# Appendix: The coupled-cluster energy and its first Jacobi iterates

## Conventions

The reference $\Phi$ is a determinant of orthonormal spin orbitals from a finite basis. Indices $i,j,k,l$ label occupied orbitals, $a,b,c,d$ virtual ones and $p,q,r,s$ either kind; $\hat p^\dagger$ and $\hat p$ create and annihilate an electron. In the integral $\langle pq|rs\rangle$, orbitals $p$ and $r$ belong to the first electron, and $\langle pq\Vert rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. With the one-electron integrals $h_{pq}$, the Fock matrix is $f_{pq}=h_{pq}+\sum_k\langle pk\Vert qk\rangle$. Braces denote normal order relative to $\Phi$. Wick's theorem gives $H=\langle\Phi|H|\Phi\rangle+H_N$ with $H_N=F+W$ and

$$F=\sum_{pq}f_{pq}\{\hat p^\dagger\hat q\},\qquad W=\frac14\sum_{pqrs}\langle pq\Vert rs\rangle\{\hat p^\dagger\hat q^\dagger\hat s\hat r\}.$$

The cluster operator is $T=\sum_\mu t_\mu X_\mu=T_1+T_2+\dots$, where the mutually commuting $X_\mu$ generate the distinct excited determinants $\Phi_\mu=X_\mu\Phi$. In particular,

$$T_1=\sum_{ia}t_i^a\,\hat a^\dagger\hat i,\qquad T_2=\frac14\sum_{ijab}t_{ij}^{ab}\,\hat a^\dagger\hat b^\dagger\hat j\hat i,$$

with $t_{ij}^{ab}$ antisymmetric in each index pair. A truncation is a choice of retained excitations $\mu$; CCSD retains singles and doubles. The energy $E_c$, measured from $\langle\Phi|H|\Phi\rangle$, and the retained amplitudes are defined by

$$E_c=\langle\Phi|e^{-T}H_Ne^{T}|\Phi\rangle,\qquad 0=\langle\Phi_\mu|e^{-T}H_Ne^{T}|\Phi\rangle. \tag{1}$$

## Problem 1. The energy for any truncation

Express $E_c$ through the amplitudes, without assuming Hartree–Fock orbitals or a particular truncation.

**Solution.** Since $\langle\Phi|X_\mu=0$, we have $\langle\Phi|e^{-T}=\langle\Phi|$ and $E_c=\langle\Phi|H_Ne^T|\Phi\rangle$. The operator $H_N$ has zero expectation value in $\Phi$ and changes at most two orbitals. It therefore connects $\langle\Phi|$ to the singly and doubly excited parts of $e^T\Phi$ and to nothing else:

$$E_c=\langle\Phi|H_N\left(T_1+T_2+\tfrac12T_1^2\right)|\Phi\rangle.$$

The Slater–Condon rules give $\langle\Phi|H_N|\Phi_i^a\rangle=f_{ia}$ and $\langle\Phi|H_N|\Phi_{ij}^{ab}\rangle=\langle ij\Vert ab\rangle$. Two anticommutations show that $\hat a^\dagger\hat i\,\hat b^\dagger\hat j=\hat a^\dagger\hat b^\dagger\hat j\hat i$, so that $T_1^2\Phi=\sum_{ijab}t_i^at_j^b\,\Phi_{ij}^{ab}$. Hence

$$E_c=\sum_{ia}f_{ia}t_i^a+\frac14\sum_{ijab}\langle ij\Vert ab\rangle t_{ij}^{ab}+\frac12\sum_{ijab}\langle ij\Vert ab\rangle t_i^at_j^b. \tag{2}$$

No step referred to the truncation. Equation (2) thus holds for CCSD and for every other choice, with omitted amplitudes set to zero. Triple and higher clusters affect $E_c$ by changing the values of $t_i^a$ and $t_{ij}^{ab}$ that solve Eq. (1).

## Problem 2. The first Jacobi step

From here on, take canonical Hartree–Fock orbitals, $f_{pq}=\varepsilon_p\delta_{pq}$, with every occupied level below every virtual level, and let $T$ retain all doubles. Write $H_N=F+\lambda W$, where $\lambda$ counts orders and equals 1 in the end. Bring the amplitude equations into fixed-point form and iterate once from $t=0$.

**Solution.** Let $D_\mu$ be the sum of the energies of the orbitals emptied by $X_\mu$, minus the sum for those filled:

$$D_i^a=\varepsilon_i-\varepsilon_a,\qquad D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b.$$

All $D_\mu$ are negative. From $[F,\hat p^\dagger]=\varepsilon_p\hat p^\dagger$ and $[F,\hat p]=-\varepsilon_p\hat p$ follows $[F,X_\mu]=-D_\mu X_\mu$. This commutator commutes with $T$, so the Baker–Campbell–Hausdorff series stops after it:

$$e^{-T}Fe^T=F-\sum_\mu D_\mu t_\mu X_\mu.$$

With $F\Phi=0$, the amplitude equations become

$$D_\mu t_\mu=\lambda\langle\Phi_\mu|e^{-T}We^T|\Phi\rangle. \tag{3}$$

A Jacobi step evaluates the right side with the old amplitudes and divides by $D_\mu$ to obtain all the new ones. Square brackets will number the steps, and parentheses the orders in $\lambda$.

At $t=0$ the right side is $\lambda\langle\Phi_\mu|W|\Phi\rangle$. A normal-ordered product annihilates $\Phi$ unless each of its factors creates a particle or a hole, so $W\Phi$ consists of doubles. The first step leaves all other amplitudes zero and gives $t^{[1]}=\lambda t^{(1)}$ with

$$t_{ij}^{ab(1)}=\frac{\langle ab\Vert ij\rangle}{D_{ij}^{ab}}. \tag{4}$$

In Eq. (2), $f_{ia}=0$ and each two-electron integral carries a factor $\lambda$. Therefore $E_c^{[1]}=\lambda^2E^{(2)}$, where

$$E^{(2)}=\frac14\sum_{ijab}\frac{|\langle ij\Vert ab\rangle|^2}{D_{ij}^{ab}}\le0. \tag{5}$$

## Problem 3. The second Jacobi step

Insert $T=\lambda T^{(1)}$, the doubles operator with amplitudes (4), into Eq. (3). Find the new singles and doubles, and work out the terms of the doubles equation that are linear in the old amplitudes.

**Solution.** Each factor $T^{(1)}$ raises the excitation rank by two, and $W$ lowers it by at most two. A term with $n$ such factors reaches rank $2n-2$ or higher, so the singles projection ends at $n=1$ and the doubles projection at $n=2$. The state $T^{(1)}W\Phi$ consists of quadruples and drops out of both. Thus

$$t_i^{a[2]}=\lambda^2\frac{\langle\Phi_i^a|WT^{(1)}|\Phi\rangle}{D_i^a},\qquad 
t_{ij}^{ab[2]}=\lambda t_{ij}^{ab(1)}+\frac{\lambda^2(\mathcal Mt^{(1)})_{ij}^{ab}+\lambda^3Q_{ij}^{ab}}{D_{ij}^{ab}}, \tag{6}$$

with the linear map $(\mathcal Mt)_{ij}^{ab}=\langle\Phi_{ij}^{ab}|WT_2|\Phi\rangle$ and the quadratic term $Q_{ij}^{ab}=\frac12\langle\Phi_{ij}^{ab}|[[W,T^{(1)}],T^{(1)}]|\Phi\rangle$.

The map $\mathcal M$ comes from the part of $W$ that conserves the rank,

$$\frac14\sum_{abcd}\langle ab\Vert cd\rangle\,\hat a^\dagger\hat b^\dagger\hat d\hat c+\frac14\sum_{ijkl}\langle kl\Vert ij\rangle\,\hat j\hat i\,\hat k^\dagger\hat l^\dagger+\sum_{jkbc}\langle kb\Vert cj\rangle\,\hat b^\dagger\hat j\,\hat k^\dagger\hat c.$$

In the last sum, four equivalent placements of the indices have cancelled the factor $1/4$.

In the first sum, $\hat d\hat c$ contracts with the two particles of $T_2$ in two ways, which turns $1/4$ into $1/2$. The same happens with $\hat k^\dagger\hat l^\dagger$ and the two holes in the second sum. In the third, $\hat k^\dagger\hat c\,T_2\Phi=\sum_{ia}t_{ik}^{ac}\Phi_i^a$, and $\hat b^\dagger\hat j$ then produces $\Phi_{ij}^{ab}$. Collecting the four index orders that describe the same determinant gives

$$(\mathcal Mt)_{ij}^{ab}=\frac12\sum_{cd}\langle ab\Vert cd\rangle t_{ij}^{cd}+\frac12\sum_{kl}\langle kl\Vert ij\rangle t_{kl}^{ab}+P(ij)P(ab)\sum_{kc}\langle kb\Vert cj\rangle t_{ik}^{ac}. \tag{7}$$

Here $P(ij)$ subtracts from an expression its copy with $i$ and $j$ interchanged. We call the three terms the particle ladder (pp), the hole ladder (hh) and the ring.

## Problem 4. Identification with MP2 and MP3

Evaluate the energy after the second step through $\lambda^3$, and compare it with Møller–Plesset perturbation theory.

**Solution.** Insert Eq. (6) into Eq. (2). The term $Q$ enters at order $\lambda^4$. The singles enter at order $\lambda^5$, because $f_{ia}=0$ and their product is multiplied by $\lambda$. Since $\langle ij\Vert ab\rangle/D_{ij}^{ab}$ is the complex conjugate of $t_{ij}^{ab(1)}$,

$$E_c^{[2]}=\lambda^2E^{(2)}+\lambda^3E^{(3)}+O(\lambda^4),\qquad E^{(3)}=\frac14\sum_{ijab}t_{ij}^{ab(1)*}\,(\mathcal Mt^{(1)})_{ij}^{ab}. \tag{8}$$

Møller–Plesset theory is Rayleigh–Schrödinger theory for $F+\lambda W$, apart from constants that belong to orders zero and one. The unperturbed state is nondegenerate, with $F\Phi=0$ and $F\Phi_\mu=-D_\mu\Phi_\mu$. The first-order energy $\langle\Phi|W|\Phi\rangle$ vanishes, and the first-order wavefunction is

$$\Psi^{(1)}=\sum_\mu\frac{\langle\Phi_\mu|W|\Phi\rangle}{D_\mu}\,\Phi_\mu=T^{(1)}\Phi.$$

The second-order energy $\langle\Phi|W|\Psi^{(1)}\rangle$ is Eq. (5). With zero first-order energy, the third-order energy is $\langle\Psi^{(1)}|W|\Psi^{(1)}\rangle$, which is $E^{(3)}$ by the definition of $\mathcal M$.

Under the premises of Problem 2, the first Jacobi step therefore gives the MP2 correlation energy $E^{(2)}$. The linear doubles terms of the second step add $E^{(3)}$ and give the MP3 correlation energy $E^{(2)}+E^{(3)}$.

## Problem 5. The 14-electron gas

Use Hartree atomic units. Place $N=14$ electrons in a periodic cube of side $L=(4\pi N/3)^{1/3}r_s$, where $r_s$ is the Wigner–Seitz radius. The spatial orbitals are plane waves of wave vector $2\pi\mathbf n/L$, with integer vectors $\mathbf n$ obeying $|\mathbf n|^2\le2$. The origin and the six unit vectors are doubly occupied, and the twelve vectors with $|\mathbf n|^2=2$ are virtual.

The kinetic energy is $\kappa|\mathbf n|^2$ with $\kappa=2\pi^2/L^2$. The Fourier coefficients of the Coulomb interaction give the spatial integrals

$$\langle pq|rs\rangle=g\,w(\mathbf n_p-\mathbf n_r)\,\delta_{\mathbf n_p+\mathbf n_q,\,\mathbf n_r+\mathbf n_s},\qquad g=\frac1{\pi L},\qquad w(\mathbf n)=\frac1{|\mathbf n|^2}.$$

The model sets $w(0)=0$ for the neutralising background and adds no Madelung term to the orbital energies. Show that the orbitals are canonical and that $T_1=0$. Find the levels at $r_s=1$ bohr.

**Solution.** Conservation of momentum and spin in $\langle pk\Vert qk\rangle$ forces $p=q$. The Fock matrix is diagonal, so the plane waves are canonical Hartree–Fock orbitals. The direct term is proportional to $w(0)$ and vanishes, which leaves

$$\varepsilon(\mathbf n)=\kappa|\mathbf n|^2-g\sum_{\mathbf m\ \mathrm{occupied}}w(\mathbf n-\mathbf m).$$

Label the levels by $|\mathbf n|^2$. Summing over the seven occupied vectors gives

$$\varepsilon_0=-6g,\qquad\varepsilon_1=\kappa-\left(1+2+\tfrac14\right)g,\qquad\varepsilon_2=2\kappa-\left(\tfrac12+2+\tfrac23+\tfrac25\right)g.$$

At the given density, $L$ is 3.885 bohr, $\kappa$ is 1.308 hartree and $g$ is 0.08193 hartree. The three levels lie at -0.4916, 1.0415 and 2.3232 hartree, so the occupied ones are below the virtual one, as Problem 2 requires.

If $T$ commutes with the total momentum, so does $e^{-T}We^T$. The right side of Eq. (3) then vanishes for every excitation that changes the momentum, and the new $T$ commutes with it too. Every single excitation changes the momentum. By induction from $t=0$, $T_1=0$ in every iterate, and Eq. (2) reduces to its middle term.

## Problem 6. The first iterate for the gas

Sum over spins, classify the nonzero amplitudes by cubic symmetry, and evaluate $E^{(2)}$.

**Solution.** Indices now stand for the integer vectors themselves. Let $\tau_{ij}^{ab}$ be the first-order amplitude with $i,a$ spin up and $j,b$ spin down. By Eq. (4), $\tau_{ij}^{ab}=g\,w(a-i)/D_{ij}^{ab}$ if $i+j=a+b$, and it is zero otherwise. The equal-spin amplitude is $\tau_{ij}^{ab}-\tau_{ij}^{ba}$. For any array $y$ with this same spin structure, adding the equal-spin and opposite-spin cases gives

$$\frac14\sum_{\text{spin orbitals}}t^{(1)}y=\sum_{ijab}u_{ij}^{ab}\,y_{ij}^{ab},\qquad u_{ij}^{ab}=2\tau_{ij}^{ab}-\tau_{ij}^{ba}, \tag{9}$$

where $y_{ij}^{ab}$ on the right is the opposite-spin component.

Every virtual vector has an even sum of components, so $i+j$ must have one too. This excludes pairing the origin with a unit vector. Two denominators remain, and we define

$$\alpha=\frac{g}{2(\varepsilon_0-\varepsilon_2)},\qquad\beta=\frac{g}{2(\varepsilon_1-\varepsilon_2)}.$$

Let $\mathbf x,\mathbf y,\mathbf z$ be the Cartesian unit vectors. The total $i+j=0$ has 7 ordered hole pairs and 12 ordered particle pairs. Each of the six totals of type $2\mathbf x$ has 1 and 4, and each of the twelve of type $\mathbf x+\mathbf y$ has 2 and 4. The resulting 204 amplitudes fall into seven symmetry classes $s$, with multiplicity $m_s$ and $w_s=w(a-i)$:

| $s$ | $i,\ j$ | $a,\ b$ | $m_s$ | $w_s$ | $\tau_s$ | $u_s$ |
|---|---|---|---|---|---|---|
| 1 | $0,\ 0$ | $\mathbf x+\mathbf y,\ -\mathbf x-\mathbf y$ | 12 | $1/2$ | $\alpha/2$ | $\alpha/2$ |
| 2 | $\mathbf x,\ -\mathbf x$ | $\mathbf x+\mathbf y,\ -\mathbf x-\mathbf y$ | 24 | $1$ | $\beta$ | $9\beta/5$ |
| 3 | $\mathbf x,\ -\mathbf x$ | $\mathbf y+\mathbf z,\ -\mathbf y-\mathbf z$ | 24 | $1/3$ | $\beta/3$ | $\beta/3$ |
| 4 | $\mathbf x,\ -\mathbf x$ | $-\mathbf x-\mathbf y,\ \mathbf x+\mathbf y$ | 24 | $1/5$ | $\beta/5$ | $-3\beta/5$ |
| 5 | $\mathbf x,\ \mathbf x$ | $\mathbf x+\mathbf y,\ \mathbf x-\mathbf y$ | 24 | $1$ | $\beta$ | $\beta$ |
| 6 | $\mathbf x,\ \mathbf y$ | $\mathbf x+\mathbf z,\ \mathbf y-\mathbf z$ | 48 | $1$ | $\beta$ | $5\beta/3$ |
| 7 | $\mathbf x,\ \mathbf y$ | $\mathbf y-\mathbf z,\ \mathbf x+\mathbf z$ | 48 | $1/3$ | $\beta/3$ | $-\beta/3$ |

Interchanging $a$ and $b$ swaps class 2 with 4 and class 6 with 7, and leaves the others fixed; this gives the last column. Equation (9) with $y_{ij}^{ab}=g\,w(a-i)$ yields

$$E^{(2)}=g\sum_sm_su_sw_s=g\left(3\alpha+141.65\,\beta\right). \tag{10}$$

At the given density, $\alpha=-0.01455$ and $\beta=-0.03196$, so the MP2 correlation energy is -0.3745 hartree.

## Problem 7. The second iterate for the gas

Evaluate the linear terms (7) for the seven classes and obtain the MP3 correlation energy.

**Solution.** Take $i,a$ spin up and $j,b$ spin down in Eq. (7). In each ladder, two spin assignments cancel the factor $1/2$. The unpermuted ring term, summed over the common spin of $k$ and $c$, gives $\langle kb|cj\rangle u_{ik}^{ac}-\langle kb|jc\rangle\tau_{ik}^{ac}$. The term with $a$ and $b$ interchanged gives $-\langle ka|jc\rangle\tau_{ik}^{cb}$. The other two follow by interchanging $(i,a)$ with $(j,b)$. Hence

$$\frac{(\mathcal Mt^{(1)})_{ij}^{ab}}{g}=\underbrace{\sum_cw(a-c)\,\tau_{ij}^{cd}}_{A}+\underbrace{\sum_kw(k-i)\,\tau_{kl}^{ab}}_{B}+Z_{ij}^{ab}+Z_{ji}^{ba},$$

$$Z_{ij}^{ab}=\sum_k\left[w(a-i)\,u_{ik}^{ac}-w(k-j)\left(\tau_{ik}^{ac}+\tau_{ik}^{cb}\right)\right].$$

In each amplitude, momentum conservation fixes the remaining index, and the term is absent if that vector lies outside its occupied or virtual set. Interchanging $(i,a)$ with $(j,b)$ preserves each class, so the two $Z$ terms are equal.

For $A$ at zero total momentum, a virtual vector has four others at squared distance 2, two at 4, four at 6 and one at 8. Sorting these by class gives rows 1 to 4 below. Rows 5 to 7 follow from the four particle pairs of the respective total momentum, and $B$ follows in the same way from the hole pairs.

For $Z$, list the partners $k$ of a fixed pair $(i,a)$:

- For $(\mathbf x,\mathbf x+\mathbf y)$ they are $-\mathbf x,\mathbf x,\mathbf z,-\mathbf z$, in classes 2, 5, 6, 6.
- For $(\mathbf x,\mathbf y+\mathbf z)$ they are $-\mathbf x,\mathbf y,\mathbf z$, in classes 3, 7, 7.
- For $|a-i|^2=2$ or 5 there is one partner, in class 1 or 4 respectively.

The same lists for $(i,b)$, with the classes swapped as in Problem 6, supply $\tau_{ik}^{cb}$. With $S=u_2+u_5+2u_6$ and $S'=(u_3+2u_7)/3$, the sums are:

| $s$ | $A_s$ | $B_s$ | $Z_s$ |
|---|---|---|---|
| 1 | $(2+\frac12+\frac23+\frac18)\tau_1$ | $2(\tau_2+\tau_3+\tau_4)$ | $\frac12u_1$ |
| 2 | $\frac54\tau_2+\frac43\tau_3+\frac{17}{24}\tau_4$ | $\tau_1+\frac12\tau_2+\tau_3+\frac34\tau_4$ | $S-\frac14\tau_5-\tau_6$ |
| 3 | $\frac43\tau_2+\frac58\tau_3+\frac43\tau_4$ | $\tau_1+\tau_2+\frac14\tau_3+\tau_4$ | $S'-\tau_6-\tau_7$ |
| 4 | $\frac{17}{24}\tau_2+\frac43\tau_3+\frac54\tau_4$ | $\tau_1+\frac34\tau_2+\tau_3+\frac12\tau_4$ | $\frac15u_4-\frac14\tau_5-\tau_7$ |
| 5 | $\frac54\tau_5$ | $0$ | $S-\frac14(\tau_2+\tau_4)-\tau_6-\tau_7$ |
| 6 | $\frac14\tau_6+\frac23\tau_7$ | $\frac12\tau_7$ | $S-\frac12(\tau_2+\tau_3+\tau_5)-\frac34\tau_6$ |
| 7 | $\frac23\tau_6+\frac14\tau_7$ | $\frac12\tau_6$ | $S'-\frac12(\tau_3+\tau_4+\tau_5)-\frac34\tau_7$ |

Because $W$ is spin-free, $\mathcal Mt^{(1)}$ has the spin structure required in Eq. (9). Equation (8) becomes $E^{(3)}=g\sum_sm_su_s(A_s+B_s+2Z_s)$, with the three parts

$$E_{\rm pp}=g\left(9.875\,\alpha^2+129.36\,\beta^2\right),$$

$$E_{\rm hh}=g\left(36.8\,\alpha\beta+41.04\,\beta^2\right),$$

$$E_{\rm ring}=g\left(3\alpha^2+1345.8\,\beta^2\right).$$

Under the level ordering of Problem 2, $\alpha$ and $\beta$ are both negative, so $E^{(2)}$ is negative and all three parts of $E^{(3)}$ are positive. As $r_s\to0$ in this fixed basis, $\alpha\to-g/(4\kappa)$ and $\beta\to-g/(2\kappa)$, both proportional to $r_s$. Since $g^2/\kappa=1/(2\pi^4)$, Eq. (10) tends to the constant -0.3674 hartree, while $E^{(3)}$ vanishes linearly in $r_s$.

At $r_s=1$ bohr the model gives:

| Contribution | Energy (hartree) |
|---|---|
| First step, $E^{(2)}$ | -0.3745 |
| Particle ladder | 0.0110 |
| Hole ladder | 0.0048 |
| Ring | 0.1127 |
| Linear terms of the second step, $E^{(3)}$ | 0.1285 |
| $E^{(2)}+E^{(3)}$ | -0.2460 |

The ring is the largest third-order part, and $E^{(3)}$ cancels 34.3 percent of $E^{(2)}$. With $T_1=0$ and the quadratic term $Q$ left out, Eq. (2) evaluated after the second Jacobi step gives the MP3 correlation energy of the 14-electron gas in this basis, -0.2460 hartree, or -17.57 millihartree per electron.

The MP2 and MP3 correlation energies start from the same limit, -0.3674 hartree, and separate as the density falls, because $E^{(2)}$ changes little while $E^{(3)}$ grows almost linearly in $r_s$. The figure shows these energies against $r_s$ for $N=14$ in the same basis, together with the ring, which dominates $E^{(3)}$ throughout, and the sum of the two ladders. Near $r_s=2.8$ bohr the third order cancels the second, and beyond this point the MP3 correlation energy is positive.

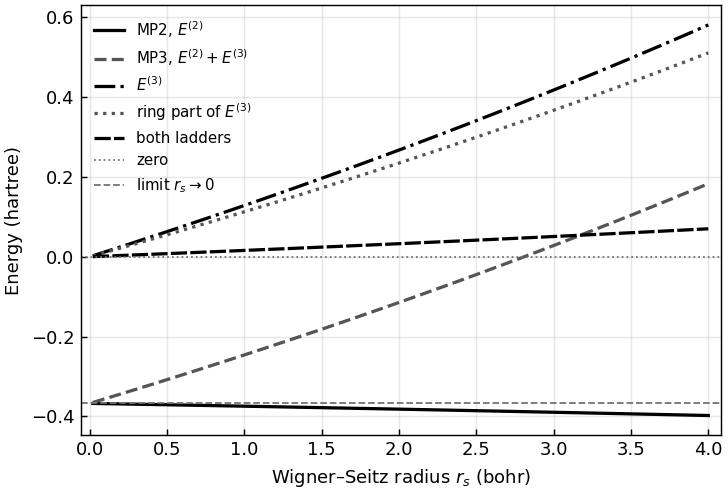

